# The ZAPT zeroth-order Hamiltonian from symmetric spin orbitals

## Premises

**Student:** For a closed shell I build the zeroth-order Hamiltonian from the Fock operator. An open shell has two Fock operators, one for each spin. How can Z-averaged perturbation theory, ZAPT, manage with one set of spatial orbitals?

**Lecturer:** Through a choice of spin functions. I need three premises.

1. The electronic Hamiltonian $H$ is nonrelativistic and spin-free, with clamped nuclei. It acts in a finite basis of real orthonormal spatial orbitals.
2. The reference is one determinant with $n_c$ doubly occupied (closed) orbitals $d,e$, with $n_o$ singly occupied (open) orbitals $s,t$ of parallel spin, and with empty (virtual) orbitals $v,w$. The orbitals make its energy stationary, which is the restricted open-shell Hartree–Fock (ROHF) condition.
3. We use Rayleigh–Schrödinger theory through second order. Every excited determinant that $H$ couples to the reference differs from it in zeroth-order energy.

The letters $p,q,m,n$ denote spatial orbitals of any class, and $h$ is the one-electron operator. In atomic units,

$$(pq|mn)=\iint \frac{p(1)\,q(1)\,m(2)\,n(2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

The Coulomb and exchange operators of orbital $m$ have the elements $(\hat J_m)_{pq}=(pq|mm)$ and $(\hat K_m)_{pq}=(pm|mq)$. I write $J_{pq}=(pp|qq)$ and $K_{pq}=(pq|qp)$ for the corresponding integrals.

For occupied spin orbitals $i,j$ and empty ones $a,b$ of a determinant $\Phi$ with Fock operator $f$, the Slater–Condon rules give

$$\langle\Phi_i^a|H|\Phi\rangle=f_{ai},\qquad \langle\Phi_{ij}^{ab}|H|\Phi\rangle=\langle ab\|ij\rangle=(ai|bj)-(aj|bi),$$

where these last integrals include the spin overlaps.

**Student:** Then give the open shells spin $\alpha$. An electron feels Coulomb repulsion from every occupied spin orbital and exchange with those of its own spin, so

$$F^\beta=h+\sum_d(2\hat J_d-\hat K_d)+\sum_t\hat J_t,\qquad F^\alpha=F^\beta-X,\qquad X=\sum_t\hat K_t .$$

Why not diagonalise each?

**Lecturer:** They differ by the open-shell exchange operator $X$, so they need not share eigenvectors, and a closed orbital could acquire two spatial forms. Define their average instead:

$$F=\tfrac12(F^\alpha+F^\beta),\qquad F^\alpha=F-\tfrac12X,\qquad F^\beta=F+\tfrac12X. \tag{1}$$

I will show that $F$ is the spin-diagonal part of the Fock operator of a determinant with the same energy as yours.

## The symmetric reference

**Lecturer:** Let $T$ interchange the spin functions, $T\alpha=\beta$ and $T\beta=\alpha$. Its eigenfunctions are

$$\sigma_\pm=\frac{\alpha\pm\beta}{\sqrt2},\qquad T\sigma_\pm=\pm\sigma_\pm .$$

Keep $\alpha$ and $\beta$ for the closed and virtual orbitals. For each open orbital, occupy $s\sigma_+$ and leave its partner $s\sigma_-$ empty. These are the symmetric spin orbitals, and the reference is

$$\Phi=|\,d\alpha\;d\beta\;\cdots\;s\sigma_+\;t\sigma_+\cdots|. \tag{2}$$

**Student:** That is a different state. For two open shells the spin factor is $\sigma_+\sigma_+=\tfrac12(\alpha\alpha+\alpha\beta+\beta\alpha+\beta\beta)$, which has no definite $S_z$.

**Lecturer:** It is another member of the same multiplet. The map $\alpha\to\sigma_+$, $\beta\to-\sigma_-$ is unitary with determinant $+1$, so it is a spin rotation. Under a linear map of the spin functions, a closed pair $\alpha\beta-\beta\alpha$ is multiplied by the determinant of the map, so the rotation leaves it unchanged. The rotation therefore turns your determinant into (2).

Both $H$ and $S^2$ commute with spin rotations. Hence $\Phi$ has the same energy, the same optimal spatial orbitals and the same total spin $S=n_o/2$. Since $T$ is twice the $x$ component of an electron's spin, $\Phi$ has $S_x=S$ in place of $S_z=S$.

**Student:** What have you gained?

**Lecturer:** Apply $T$ to every electron. Each $\sigma_+$ is unchanged, and each closed pair changes sign because $\det T=-1$. Thus

$$\Phi\to(-1)^{n_c}\,\Phi .$$

Up to this overall sign, the reference is symmetric under the interchange of $\alpha$ and $\beta$. Your determinant goes into the orthogonal state with $S_z=-S$.

## Its Fock operator

**Lecturer:** An occupied spin orbital $m\chi$ contributes $\hat J_m-\hat K_m|\chi\rangle\langle\chi|$ to the Fock operator, because exchange carries a spin overlap. For a closed pair the two spin projectors add to the identity. For an open shell the projector is

$$|\sigma_+\rangle\langle\sigma_+|=\tfrac12(1+T).$$

Summing over the occupied spin orbitals and using (1) gives

$$f=F^\beta-\tfrac12X(1+T)=F-\tfrac12XT. \tag{3}$$

In the basis $\alpha,\beta$ the operator $T$ is off-diagonal, so

$$\langle p\alpha|f|q\alpha\rangle=\langle p\beta|f|q\beta\rangle=F_{pq},\qquad \langle p\alpha|f|q\beta\rangle=-\tfrac12X_{pq}. \tag{4}$$

In the basis $\sigma_\pm$ it is diagonal, so

$$\langle p\sigma_\pm|f|q\sigma_\pm\rangle=F_{pq}\mp\tfrac12X_{pq},\qquad \langle p\sigma_+|f|q\sigma_-\rangle=0. \tag{5}$$

Thus $f$ acts as $F^\alpha$ on spin $\sigma_+$ and as $F^\beta$ on spin $\sigma_-$.

**Student:** Equation (4) has elements that flip the spin. Doesn't that spoil Brillouin's theorem?

**Lecturer:** Let us derive what stationarity gives. Take $p$ from a more occupied class than $q$, and rotate them by a small angle $\delta$: $p\to p+\delta q$ and $q\to q-\delta p$. To first order, $\Phi$ gains $\delta$ times the sum of the single excitations $p\to q$ that the Pauli principle allows. The energy changes by $2\delta$ times the sum of the corresponding Fock elements.

For this argument I may write the closed pairs with $\sigma_\pm$, since that changes at most the sign of $\Phi$. The move $d\to s$ is open to the $\sigma_-$ electron, the move $s\to v$ to the $\sigma_+$ electron, and the move $d\to v$ to both. By (5), stationarity means

$$F^\beta_{ds}=0,\qquad F^\alpha_{sv}=0,\qquad F^\alpha_{dv}+F^\beta_{dv}=2F_{dv}=0. \tag{6}$$

Now list the elements of $f$ between occupied and empty symmetric spin orbitals:

- From $d\alpha$ or $d\beta$ to $s\sigma_-$, the element is $\pm F^\beta_{ds}/\sqrt2=0$.
- From $s\sigma_+$ to $v\alpha$ or $v\beta$, it is $F^\alpha_{sv}/\sqrt2=0$.
- From $s\sigma_+$ to $t\sigma_-$, it vanishes by (5).
- From $d$ to $v$ with the same spin, it is $F_{dv}=0$.
- From $d\alpha$ to $v\beta$, and from $d\beta$ to $v\alpha$, it is $-\tfrac12X_{dv}$.

So the last class of single excitations survives, and it will contribute at second order.

## The zeroth-order Hamiltonian

**Lecturer:** Conditions (6) leave us free to rotate orbitals within the closed, the open and the virtual class. Such rotations change $\Phi$ at most by a sign. They leave $F$ and $X$ unchanged, since these contain sums over whole classes. I use this freedom to diagonalise $F$ within each of the three blocks. If open orbitals are degenerate in $F$, the choice among them is part of the definition.

Now define $H_0$ as the diagonal of $f$ in the symmetric spin orbitals, and set $V=H-H_0$. Equation (4) gives the closed and virtual energies, the same for both spins:

$$\varepsilon_d=F_{dd},\qquad \varepsilon_v=F_{vv}. \tag{7}$$

For the open shells we need $X_{ss}=\sum_t(st|ts)$. Equation (5) then gives the energies of the occupied and the empty partner:

$$\varepsilon_{s\pm}=F_{ss}\mp\tfrac12\kappa_s,\qquad \kappa_s=\sum_tK_{st}. \tag{8}$$

Let $\hat n_p$ count the electrons in spatial orbital $p$, and let $\hat n_{s\pm}$ count those in $s\sigma_\pm$. Collecting (7) and (8),

$$\boxed{H_0=\sum_pF_{pp}\,\hat n_p-\tfrac12\sum_s\kappa_s\,(\hat n_{s+}-\hat n_{s-})} \tag{9}$$

This is the ZAPT zeroth-order Hamiltonian. Every determinant of symmetric spin orbitals is an eigenfunction of it, and it uses one set of spatial orbitals, the ROHF orbitals that diagonalise $F$ within each class.

**Student:** You have hidden the difference between $F^\alpha$ and $F^\beta$. A rotation of the spin axis cannot remove it.

**Lecturer:** It is still in $H$. In the closed and virtual blocks, equation (4) puts it into the spin-flipping elements $-\tfrac12X_{de}$ and $-\tfrac12X_{vw}$, which belong to $V$. So do the elements $\mp\tfrac12X_{st}$ with $s\ne t$ and the remaining elements between classes.

The partition is a definition, and it depends on using different spin bases for different classes. Had I used $\sigma_\pm$ for the closed orbitals before taking the diagonal, (5) would have split their energies too. With $\alpha$ and $\beta$, the interchange symmetry makes the two energies equal.

## The gap

**Student:** Then why not average the open shells as well and drop the second sum in (9)?

**Lecturer:** That gives the partition called OPT1,

$$H_0^{\mathrm{OPT1}}=\sum_pF_{pp}\,\hat n_p .$$

It assigns the same energy $F_{ss}$ to the occupied and the empty partner. In ZAPT they are separated by

$$\varepsilon_{s-}-\varepsilon_{s+}=\kappa_s=\sum_tK_{st}. \tag{10}$$

Each $K_{st}$ is the Coulomb integral of the real density $st$ with itself, so it is nonnegative, and $K_{ss}$ is positive. The gap is therefore positive, even for a single open shell.

**Student:** Your sum includes $t=s$. Why should an electron exchange with itself?

**Lecturer:** That term cancels a self-repulsion. The operator $F$ contains $\hat J_s-\tfrac12\hat K_s$, and $J_{ss}=K_{ss}$, so $F_{ss}$ includes $\tfrac12J_{ss}$. Writing out (8),

$$\varepsilon_{s+}=h_{ss}+\sum_d(2J_{sd}-K_{sd})+\sum_{t\ne s}(J_{st}-K_{st}),$$

$$\varepsilon_{s-}=h_{ss}+\sum_d(2J_{sd}-K_{sd})+\sum_tJ_{st}.$$

The first line is the one-electron energy of $s\sigma_+$ plus its interaction with all the other electrons. Removing that electron with frozen orbitals changes the energy by $-\varepsilon_{s+}$. The second line is the energy gained by the determinant when an electron is added in $s\sigma_-$, including the full repulsion $J_{ss}$ from the electron already in $s$. So $\kappa_s$ is the frozen-orbital ionisation energy minus the frozen-orbital electron affinity of orbital $s$.

**Student:** Does the extra term cost you any symmetry?

**Lecturer:** The difference $\hat n_{s+}-\hat n_{s-}$ is twice the $x$ component of the spin in orbital $s$. It commutes with the total $S_x$ and with the interchange of $\alpha$ and $\beta$, and so does $H_0$. But it turns a singlet pair formed from $s$ and $v$ into a triplet pair. Thus (9) does not in general commute with $S^2$, whereas the spin-free OPT1 operator does.

## Second order

**Lecturer:** Since $\Phi$ is an eigenfunction of $H_0$, the zeroth- and first-order energies add up to $\langle\Phi|H|\Phi\rangle$, the ROHF energy. At second order, each excited determinant contributes minus its squared coupling to $\Phi$, divided by its zeroth-order excitation energy.

For each pair $d,v$ there are two surviving single excitations, each with squared coupling $\tfrac14X_{dv}^2$. Adding the double excitations,

$$E^{(2)}=-\frac12\sum_{d,v}\frac{X_{dv}^2}{\varepsilon_v-\varepsilon_d}-\frac14\sum_{i,j,a,b}\frac{|\langle ab\|ij\rangle|^2}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}. \tag{11}$$

The factor $\tfrac14$ corrects for counting both orders of $i,j$ and of $a,b$. Terms with zero coupling are omitted.

**Student:** The excitation $s\sigma_+\to s\sigma_-$ has zero coupling. How can its gap matter?

**Lecturer:** It enters through the double excitations. Both zeroth-order operators are diagonal in the same determinants, so ZAPT and OPT1 have the same numerators. By (8), emptying $s\sigma_+$ adds $\tfrac12\kappa_s$ to the OPT1 denominator, and filling $t\sigma_-$ adds $\tfrac12\kappa_t$.

A double excitation that promotes $d\to v$ while flipping the spin in $s$ therefore has the denominator $\varepsilon_v-\varepsilon_d+\kappa_s$. In OPT1 it has $\varepsilon_v-\varepsilon_d$, as though nothing had happened in $s$. If the OPT1 denominators of all coupled determinants are positive, no ZAPT term exceeds its OPT1 counterpart in magnitude.

## A model of triplet NH

**Student:** Show me the size of the effect in triplet NH.

**Lecturer:** Take four electrons in four orthonormal functions: the nitrogen $2p$ functions $x,y,z$, with $z$ along the bond, and a hydrogen function $\eta$. The other electrons form a fixed core absorbed into $h$. All the parameters below are assumed, so the results belong to this model. In the table, $p$ and $q$ are distinct nitrogen functions.

| Integral | Symbol | Assumed value (eV) |
|---|---|---|
| $h_{pp}$ | $h_{\mathrm N}$ | −50 |
| $h_{\eta\eta}$ | $h_{\mathrm H}$ | −40 |
| $-h_{z\eta}$ | $\tau$ | 4 |
| $J_{pp}$ | $U$ | 16 |
| $K_{pq}$ | $W$ | 1 |
| $J_{\eta\eta}$ | $U_{\mathrm H}$ | 12 |
| $J_{p\eta}$ | $\gamma$ | 10 |

I also set $J_{pq}=U-2W$. Integrals not related to these by index symmetry are zero.

The open orbitals are $x$ and $y$. The closed and virtual orbitals are

$$d=z\cos\theta+\eta\sin\theta,\qquad v=-z\sin\theta+\eta\cos\theta .$$

Inserting the integrals in (1) gives

$$F_{zz}=h_{\mathrm N}+2U-5W+U\cos^2\theta+2\gamma\sin^2\theta,$$

$$F_{\eta\eta}=h_{\mathrm H}+2\gamma+U_{\mathrm H}\sin^2\theta+2\gamma\cos^2\theta,$$

$$F_{z\eta}=-\tau-\gamma\sin\theta\cos\theta,$$

$$F_{xx}=F_{yy}=h_{\mathrm N}+(2U-5W)\cos^2\theta+2\gamma\sin^2\theta+\tfrac12(3U-5W).$$

The reflections $x\to-x$ and $y\to-y$ make the first two conditions in (6) hold. The third reads

$$F_{dv}=(F_{\eta\eta}-F_{zz})\sin\theta\cos\theta+F_{z\eta}\cos2\theta=0,$$

and its root between $0$ and $\pi/2$ is $\theta$ = 0.744 rad. Then $\varepsilon_d$ and $\varepsilon_v$ are the lower and upper eigenvalues of the $z,\eta$ block of $F$, separated by $\Delta$ = 18.03 eV.

**Student:** Your open orbitals are degenerate, and you said the choice among them matters.

**Lecturer:** Here $X_{xy}=0$ and $X_{xx}=X_{yy}=U+W$. The open block of $X$ is a multiple of the identity, so every real rotation of $x$ and $y$ gives the same $H_0$. The gap is $\kappa=U+W$ = 17.0 eV, and (7) and (8) give these energies:

| Spin orbital | OPT1 (eV) | ZAPT (eV) |
|---|---|---|
| $d\alpha,\ d\beta$ | -13.43 | -13.43 |
| $x\sigma_+,\ y\sigma_+$ | -4.71 | -13.21 |
| $x\sigma_-,\ y\sigma_-$ | -4.71 | 3.79 |
| $v\alpha,\ v\beta$ | 4.60 | 4.60 |

**Student:** Which determinants enter the second-order energy?

**Lecturer:** Operator (9) contains $d$ and $v$ through their total occupations, so I may count determinants with $\sigma_\pm$ on every orbital. Conservation of $S_x$ requires three $\sigma_+$ electrons and one $\sigma_-$ electron. The two reflections require one electron each in $x$ and $y$. That leaves five determinants besides $\Phi$. Their couplings involve

$$g=K_{dv}=(U+U_{\mathrm H}-2\gamma)\sin^2\theta\cos^2\theta,\qquad k=X_{dv}=-2W\sin\theta\cos\theta,$$

with $g$ = 1.99 eV and $k$ = −0.997 eV.

- The pair excitation $d^2\to v^2$ has coupling $g$ and denominator $2\Delta$.
- The two single excitations $d\sigma_\pm\to v\sigma_\pm$ have couplings $\mp k/2$, by (5) and (6), and denominator $\Delta$.
- The two spin-flip double excitations $d\sigma_-\,s\sigma_+\to s\sigma_-\,v\sigma_+$, with $s=x$ or $y$, have couplings of magnitude $|(ds|sv)|=|k|/2$ and denominator $\Delta+\kappa$.

Equation (11) becomes

$$E^{(2)}=-\frac{g^2}{2\Delta}-\frac{k^2}{2\Delta}-\frac{k^2}{2(\Delta+\kappa)},$$

and OPT1 follows by setting $\kappa=0$.

| Contribution | OPT1 (meV) | ZAPT (meV) |
|---|---|---|
| Pair excitation | -109.4 | -109.4 |
| Single excitations | -27.5 | -27.5 |
| Spin-flip double excitations | -27.5 | -14.2 |
| Total $E^{(2)}$ | -164.5 | -151.1 |

With the same spatial orbitals in both partitions, the gap multiplies the spin-flip contribution by $\Delta/(\Delta+\kappa)$ = 0.515 and places the model's second-order ZAPT energy 13.4 meV above its OPT1 energy.

ZAPT lies above OPT1 throughout the plot, which shows the total $E^{(2)}$ and its spin-flip part against $\tau$, with the other integrals fixed and $\theta$ found anew at each point. The whole difference comes from the spin-flip double excitations, whose ZAPT denominator contains the constant gap $\kappa$ = 17.0 eV. It grows as $\tau$ falls below the tabulated 4 eV, because $\Delta$ then shrinks and $\kappa$ makes up more of that denominator.

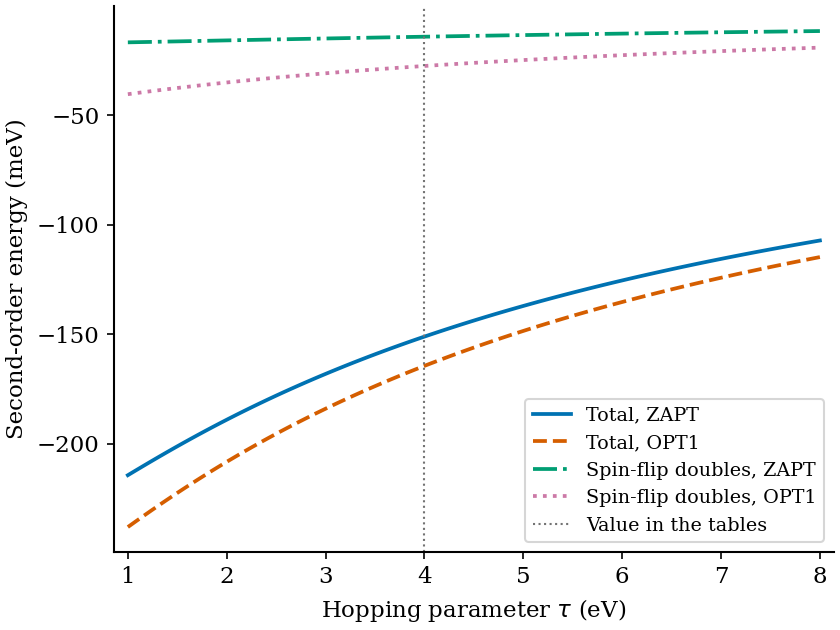

